# One mode number for pulse energies, photon counts and speckle?

**Question.** I record the energy of single SASE pulses behind a Si(111) monochromator. The pulse energy is said to follow a gamma distribution with a parameter $M$, the number of modes. The same $M$ appears in the variance of photon counts, $k+k^2/M$, and in the speckle contrast $\beta=1/M$ of the Siegert relation $g_2=1+\beta|f|^2$. How do these results follow from one set of premises? How do I get $M$ from pulse duration and bandwidth? And how low must the count rate be before $2P(2)/k^2-1$ gives $\beta$?

---

**Answer.** All three results describe a sum of squared moduli of independent complex Gaussian amplitudes. I derive the statistics of that sum first, then add time dependence, and finally compute the mode weights for a monochromatized SASE pulse.

## 1. Premises and conventions

Let $I$ be the energy collected in one exposure, and write

$$I=\sum_m |E_m|^2 .$$

The premises are:

1. The $E_m$ are jointly Gaussian complex amplitudes with $\langle E_m\rangle=0$, $\langle E_mE_n\rangle=0$ and $\langle E_m^*E_n\rangle=\lambda_m\delta_{mn}$. Being Gaussian and uncorrelated in this sense, they are independent.
2. For a given $I$, the detector count $n$ is Poisson distributed with mean $\eta I$, where $\eta$ is a constant.

Brackets denote an average over independent realizations. For pulse energies these are shots. For speckle they are configurations of the sample. The mean count is $k=\eta\langle I\rangle$, and $P(n)$ is the probability of $n$ counts in one exposure.

## 2. Intensity: from Gaussian modes to the gamma distribution

The real and imaginary parts of $E_m$ are independent, each with variance $\lambda_m/2$. Their joint density is $e^{-|E_m|^2/\lambda_m}/(\pi\lambda_m)$. With $u=|E_m|^2$, the area element integrated over the phase is $\pi\,du$, so $u$ has the density $e^{-u/\lambda_m}/\lambda_m$. Hence, for $s\ge 0$,

$$\langle e^{-s|E_m|^2}\rangle=\frac{1}{1+s\lambda_m},\qquad
\langle e^{-sI}\rangle=\prod_m\frac{1}{1+s\lambda_m}.$$

The product follows from independence.

**Equal modes.** For $M$ modes with $\lambda_m=\langle I\rangle/M$ the transform is $(1+s\langle I\rangle/M)^{-M}$. Consider the gamma density

$$p(I)=\frac{1}{\Gamma(M)}\left(\frac{M}{\langle I\rangle}\right)^{M} I^{M-1}e^{-MI/\langle I\rangle}.$$

Its Laplace transform is

$$\frac{1}{\Gamma(M)}\left(\frac{M}{\langle I\rangle}\right)^{M}\frac{\Gamma(M)}{(s+M/\langle I\rangle)^{M}}=\left(1+\frac{s\langle I\rangle}{M}\right)^{-M}.$$

The two transforms agree, and a Laplace transform determines its distribution. The intensity of $M$ equal modes is therefore gamma distributed.

**Unequal modes.** The logarithm of the transform is

$$\ln\langle e^{-sI}\rangle=-s\sum_m\lambda_m+\frac{s^2}{2}\sum_m\lambda_m^2-\frac{s^3}{3}\sum_m\lambda_m^3+\dots$$

Comparison with $-\kappa_1s+\kappa_2s^2/2-\kappa_3s^3/6+\dots$ gives the cumulants

$$\kappa_1=\sum_m\lambda_m,\qquad \kappa_2=\sum_m\lambda_m^2,\qquad \kappa_3=2\sum_m\lambda_m^3 .$$

I define the contrast and the effective mode number by

$$\beta=\frac{\operatorname{Var}I}{\langle I\rangle^2}=\frac{\sum_m\lambda_m^2}{\left(\sum_m\lambda_m\right)^2},\qquad M=\frac1\beta .$$

For equal modes this $M$ is their number. For unequal modes it need not be an integer, and the gamma density with this $M$ matches the mean and variance of $I$.

## 3. Counts: the negative binomial distribution

By premise 2,

$$P(n)=\left\langle\frac{(\eta I)^n}{n!}e^{-\eta I}\right\rangle .$$

Insert the gamma density and set $x=I/\langle I\rangle$:

$$P(n)=\frac{M^Mk^n}{\Gamma(M)\,n!}\int_0^\infty x^{n+M-1}e^{-(k+M)x}\,dx .$$

The integral equals $\Gamma(n+M)/(k+M)^{n+M}$, so

$$P(n)=\frac{\Gamma(n+M)}{\Gamma(M)\,n!}\left(\frac{k}{k+M}\right)^n\left(\frac{M}{k+M}\right)^M .$$

This is the negative binomial distribution.

The variance can be found without assuming equal modes. A Poisson variable of mean $\eta I$ has $\langle n(n-1)\rangle_I=(\eta I)^2$. Averaging over $I$ gives

$$\langle n(n-1)\rangle=\eta^2\langle I^2\rangle=k^2(1+\beta).$$

Therefore

$$\operatorname{Var}n=\langle n(n-1)\rangle+k-k^2=k+\beta k^2=k+\frac{k^2}{M}.$$

The first term is the counting noise and the second is the fluctuation of the energy itself. The variance formula holds for any set of weights, with $M$ defined as in section 2. The negative binomial form was derived from the gamma density.

## 4. Contrast from rare photon pairs

Write $w_m=\eta\lambda_m$, so that $\sum_m w_m=k$. The generating function of the counts is

$$\langle z^n\rangle=\langle e^{-(1-z)\eta I}\rangle=\prod_m\frac{1}{1+(1-z)w_m}.$$

Each denominator factorizes as $(1+w_m)(1-\mu_mz)$ with $\mu_m=w_m/(1+w_m)$. With $S_1=\sum_m\mu_m$ and $S_2=\sum_m\mu_m^2$, expansion in $z$ gives

$$P(0)=\prod_m\frac{1}{1+w_m},\qquad P(1)=P(0)\,S_1,\qquad P(2)=P(0)\,\frac{S_1^2+S_2}{2}.$$

**The simple estimator.** Use the mixture formula of section 3 directly, again with $x=I/\langle I\rangle$:

$$\frac{2P(2)}{k^2}=\langle x^2e^{-kx}\rangle=\langle x^2\rangle-k\langle x^3\rangle+O(k^2).$$

The moments follow from the cumulants: $\langle x^2\rangle=1+\beta$ and $\langle x^3\rangle=1+3\beta+2\beta_3$, where $\beta_3=\sum_m\lambda_m^3/(\sum_m\lambda_m)^3$. Hence

$$\frac{2P(2)}{k^2}-1=\beta-k\,(1+3\beta+2\beta_3)+O(k^2).$$

The limit $k\to0$ gives $\beta$. The fractions $\lambda_m/\sum_l\lambda_l$ do not exceed 1, so $\beta_3\le\beta\le1$ and the bracket lies between 1 and 6. The condition for a small relative error is thus $k\ll\beta$, which is stricter than $k\ll1$ when many modes contribute.

**A ratio estimator.** The three probabilities above also give

$$\frac{2P(0)P(2)}{P(1)^2}-1=\frac{S_2}{S_1^2}.$$

For $M$ equal modes all $\mu_m$ are equal, and the right side is $1/M$ at every $k$. For unequal modes it tends to $\beta$ as $k\to0$, because then $\mu_m/w_m\to1$. The ratio removes the $O(k)$ error that the simple estimator has for equal modes.

## 5. Two times: the Siegert relation

Now let the amplitudes depend on time, as they do in speckle from a moving sample. Add these premises:

3. The amplitudes at times $0$ and $t$ are jointly Gaussian, with $\langle E_m(0)E_n(t)\rangle=0$.
4. The modes have constant weights and a common normalized field correlation $f(q,t)$, so that $\langle E_m^*(0)E_n(t)\rangle=\lambda_m\delta_{mn}f(q,t)$.
5. The amplitudes are constant during one exposure.

The moment theorem for complex Gaussian variables (Isserlis–Wick) states that fourth moments are sums over pairings. The pairings without a conjugate vanish by premises 1 and 3, leaving

$$\langle|E_m(0)|^2|E_n(t)|^2\rangle=\lambda_m\lambda_n+\left|\langle E_m^*(0)E_n(t)\rangle\right|^2
=\lambda_m\lambda_n+\delta_{mn}\lambda_m^2|f(q,t)|^2 .$$

Sum over $m$ and $n$ and divide by $\langle I\rangle^2=(\sum_m\lambda_m)^2$:

$$g_2(q,t)=\frac{\langle I(0)I(t)\rangle}{\langle I\rangle^2}=1+\beta\,|f(q,t)|^2,\qquad \beta=\frac1M .$$

This is the Siegert relation with the contrast of section 2.

For counts in two separate exposures, the Poisson variables are independent once the intensities are given, so $\langle n(0)n(t)\rangle/k^2=g_2(q,t)$. Within one exposure the corresponding quantity is $\langle n(n-1)\rangle/k^2=1+\beta$. The subtraction of 1 removes the pairing of a photon with itself.

**Free diffusion.** Consider $N$ independent particles, uniformly distributed in a volume $V$ and illuminated by mutually incoherent modes with amplitudes $u_m(\mathbf r)$. The scattered amplitudes are

$$E_m(t)=\frac{1}{\sqrt N}\sum_{j=1}^N u_m(\mathbf r_j(t))\,e^{i\mathbf q\cdot\mathbf r_j(t)} .$$

Three conditions on the $u_m$ are used:

- They are orthogonal over $V$.
- They are constant over the distance a particle diffuses in time $t$.
- Neither $u_m$ at wavevector $\mathbf q$ nor $u_mu_n$ at $2\mathbf q$ has a Fourier component over $V$.

The third condition gives every term zero mean and makes the averages without a conjugate vanish. Cross terms between different particles vanish because their means vanish. As $N\to\infty$, the central limit theorem makes the amplitudes at both times jointly Gaussian. Their correlation is

$$\langle E_m^*(0)E_n(t)\rangle=\frac1V\int_V u_m^*u_n\,d^3r\;\left\langle e^{i\mathbf q\cdot\Delta\mathbf r}\right\rangle
=\lambda_m\delta_{mn}\left\langle e^{i\mathbf q\cdot\Delta\mathbf r}\right\rangle .$$

The displacement component $X$ along $\mathbf q$ has the diffusion density $e^{-X^2/(4Dt)}/\sqrt{4\pi Dt}$ for $t>0$. Completing the square in the exponent gives

$$f(q,t)=\int_{-\infty}^{\infty}\frac{e^{-X^2/(4Dt)}}{\sqrt{4\pi Dt}}\,e^{iqX}\,dX=e^{-Dq^2t}.$$

The intensity correlation contains the square of this factor:

$$g_2(q,t)=1+\frac1M\,e^{-2Dq^2t}.$$

**Successive SASE pulses.** If different pulses start from independent shot noise, their field correlation is zero. Then $f=0$ between shots and the pulse energies are uncorrelated. The factor $1+\beta$ appears in the second moment of one and the same pulse.

## 6. Mode number of a SASE pulse behind the monochromator

For the pulse energy I use the following model:

- The field before the monochromator is a circular complex Gaussian process, as for linear amplification of the shot noise of many independent electrons.
- One transverse mode contributes.
- The mean power before the monochromator has a normalized Gaussian profile $p(t)$ with rms duration $\sigma_t$.
- The SASE noise spectrum is flat across the passband.
- The transmitted intensity fraction is Gaussian, $T(\omega)\propto e^{-(\omega-\omega_0)^2/(2\sigma_\omega^2)}$, with rms width $\sigma_\omega$.

A flat noise spectrum means that the field before the monochromator is uncorrelated between different times, on the time scale resolved by the passband. Its Fourier amplitudes $a(\omega)$ then satisfy

$$\langle a^*(\omega)a(\omega')\rangle\propto\int p(t)\,e^{i(\omega'-\omega)t}\,dt=e^{-\sigma_t^2(\omega'-\omega)^2/2}.$$

By Parseval's theorem the transmitted energy is proportional to $\int T(\omega)|a(\omega)|^2d\omega$. The phase of the transmission amplitude drops out of this energy.

Set $x=(\omega-\omega_0)/\sigma_\omega$, $y=(\omega'-\omega_0)/\sigma_\omega$ and $s=\sigma_t\sigma_\omega$. The covariance of the transmitted amplitudes, normalized to unit trace, is

$$K(x,y)=\frac{1}{\sqrt{2\pi}}\exp\left[-\frac{x^2+y^2}{4}-\frac{s^2(x-y)^2}{2}\right].$$

Expanding the field in the eigenfunctions of $K$ gives uncorrelated, hence independent, Gaussian coefficients. This is the sum of section 1, and the eigenvalues of $K$ are the fractions $p_m=\lambda_m/\sum_l\lambda_l$. Therefore

$$\beta=\sum_mp_m^2=\iint K(x,y)^2\,dx\,dy .$$

With $u=(x-y)/\sqrt2$ and $v=(x+y)/\sqrt2$ the integral separates:

$$\beta=\frac1{2\pi}\int e^{-v^2/2}dv\int e^{-(1+4s^2)u^2/2}du=\frac{1}{\sqrt{1+4s^2}} .$$

The mode number is

$$M=\sqrt{1+4\sigma_t^2\sigma_\omega^2}.$$

For a Gaussian, the full width at half maximum (FWHM) is $2\sqrt{2\ln2}$ times the rms width. With the FWHM duration $\tau$ and the FWHM photon-energy bandwidth $\Delta E$,

$$M=\sqrt{1+\left(\frac{\tau\,\Delta E}{4\hbar\ln2}\right)^2}.$$

For $\tau\Delta E\gg\hbar$, $M$ becomes proportional to duration times bandwidth. In the opposite limit it tends to 1. The duration $\tau$ belongs to the pulse before the monochromator.

**How closely is the energy gamma distributed?** Mehler's formula gives a Gaussian kernel of this form geometric eigenvalues, $p_m=(1-\rho)\rho^m$ for $m=0,1,2,\dots$ Summing their squares yields

$$\beta=\frac{(1-\rho)^2}{1-\rho^2}=\frac{1-\rho}{1+\rho},\qquad \rho=\frac{M-1}{M+1}.$$

Summing their cubes yields

$$\beta_3=\frac{(1-\rho)^3}{1-\rho^3}=\frac{4}{3M^2+1}.$$

A gamma distribution has $\beta_3=1/M^2$. The third cumulant of this model is therefore larger than the gamma value by the factor $4M^2/(3M^2+1)$, which rises from 1 at $M=1$ towards $4/3$ for large $M$. Mean and variance agree by construction.

## 7. Numerical illustration

Take a photon energy of 8000 eV and a pulse of FWHM duration 20 fs before the monochromator. For the Si(111) passband I use an assumed relative FWHM bandwidth of 1.3 × 10⁻⁴. The results belong to the Gaussian model of section 6 with this assumed width.

The bandwidth is $\Delta E=$ 1.04 eV. The rms widths are $\sigma_t=$ 8.49 fs and $\hbar\sigma_\omega=$ 0.442 eV, so $s=$ 5.70. This gives

- mode number $M=$ 11.4,
- contrast $\beta=$ 0.08740,
- relative rms fluctuation of the pulse energy $1/\sqrt M=$ 29.6 %.

Consider first a monitor that records on average 1000 photons per pulse. Its relative count variance is $1/k+1/M$. Counting noise supplies 1.13 % of this variance, and the pulse-energy fluctuation supplies the rest.

Now attenuate the beam to $k=$ 0.01 detected photons per pulse. The geometric weights $p_m$ and the formulas of section 4 give the following values:

| Quantity | Value |
|---|---|
| $P(1)$ | 0.009892 |
| $P(2)$ | 5.373 × 10⁻⁵ |
| $2P(2)/k^2-1$ | 0.07466 |
| $2P(0)P(2)/P(1)^2-1$ | 0.08735 |
| $\beta=1/M$ | 0.08740 |

The simple estimator is low by 14.6 % of $\beta$, although the mean count is far below one photon per pulse. The cause is the term $-k(1+3\beta+2\beta_3)$, which is compared with $\beta$ and not with 1. The ratio estimator is low by 0.058 %. In this model the same pulses thus yield $M=$ 11.4 from the ratio and $M=$ 13.4 from the simple estimator, against 11.4 from duration and bandwidth.

The mean count $k$ is varied in the figure, which shows both estimators for the same pulses, with $\tau=$ 20 fs and $\Delta E=$ 1.04 eV held fixed. The simple estimator approaches $\beta$ only for $k\ll\beta$ and becomes negative towards the right edge, while the ratio estimator stays close to $\beta$ over the whole range.

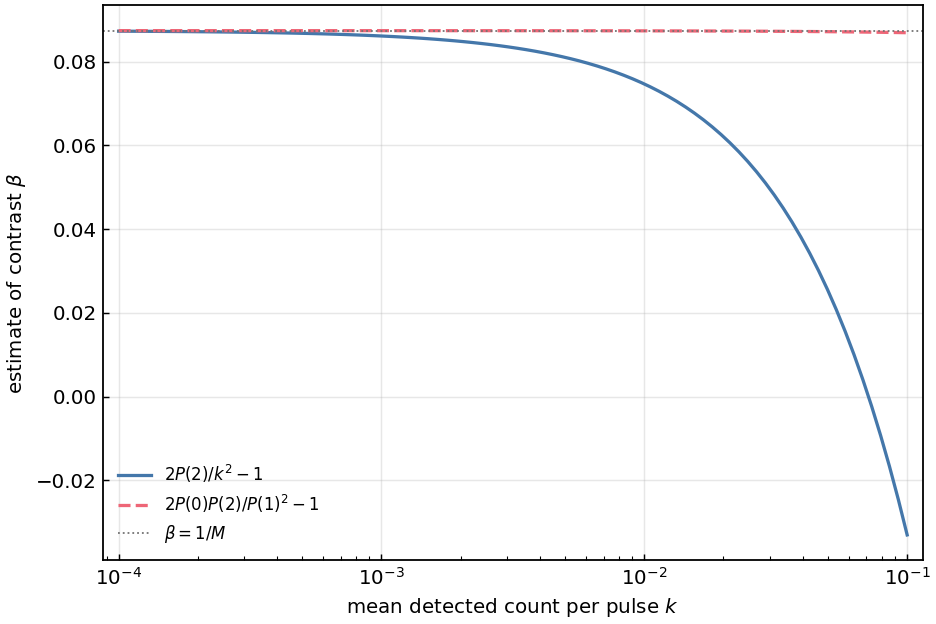

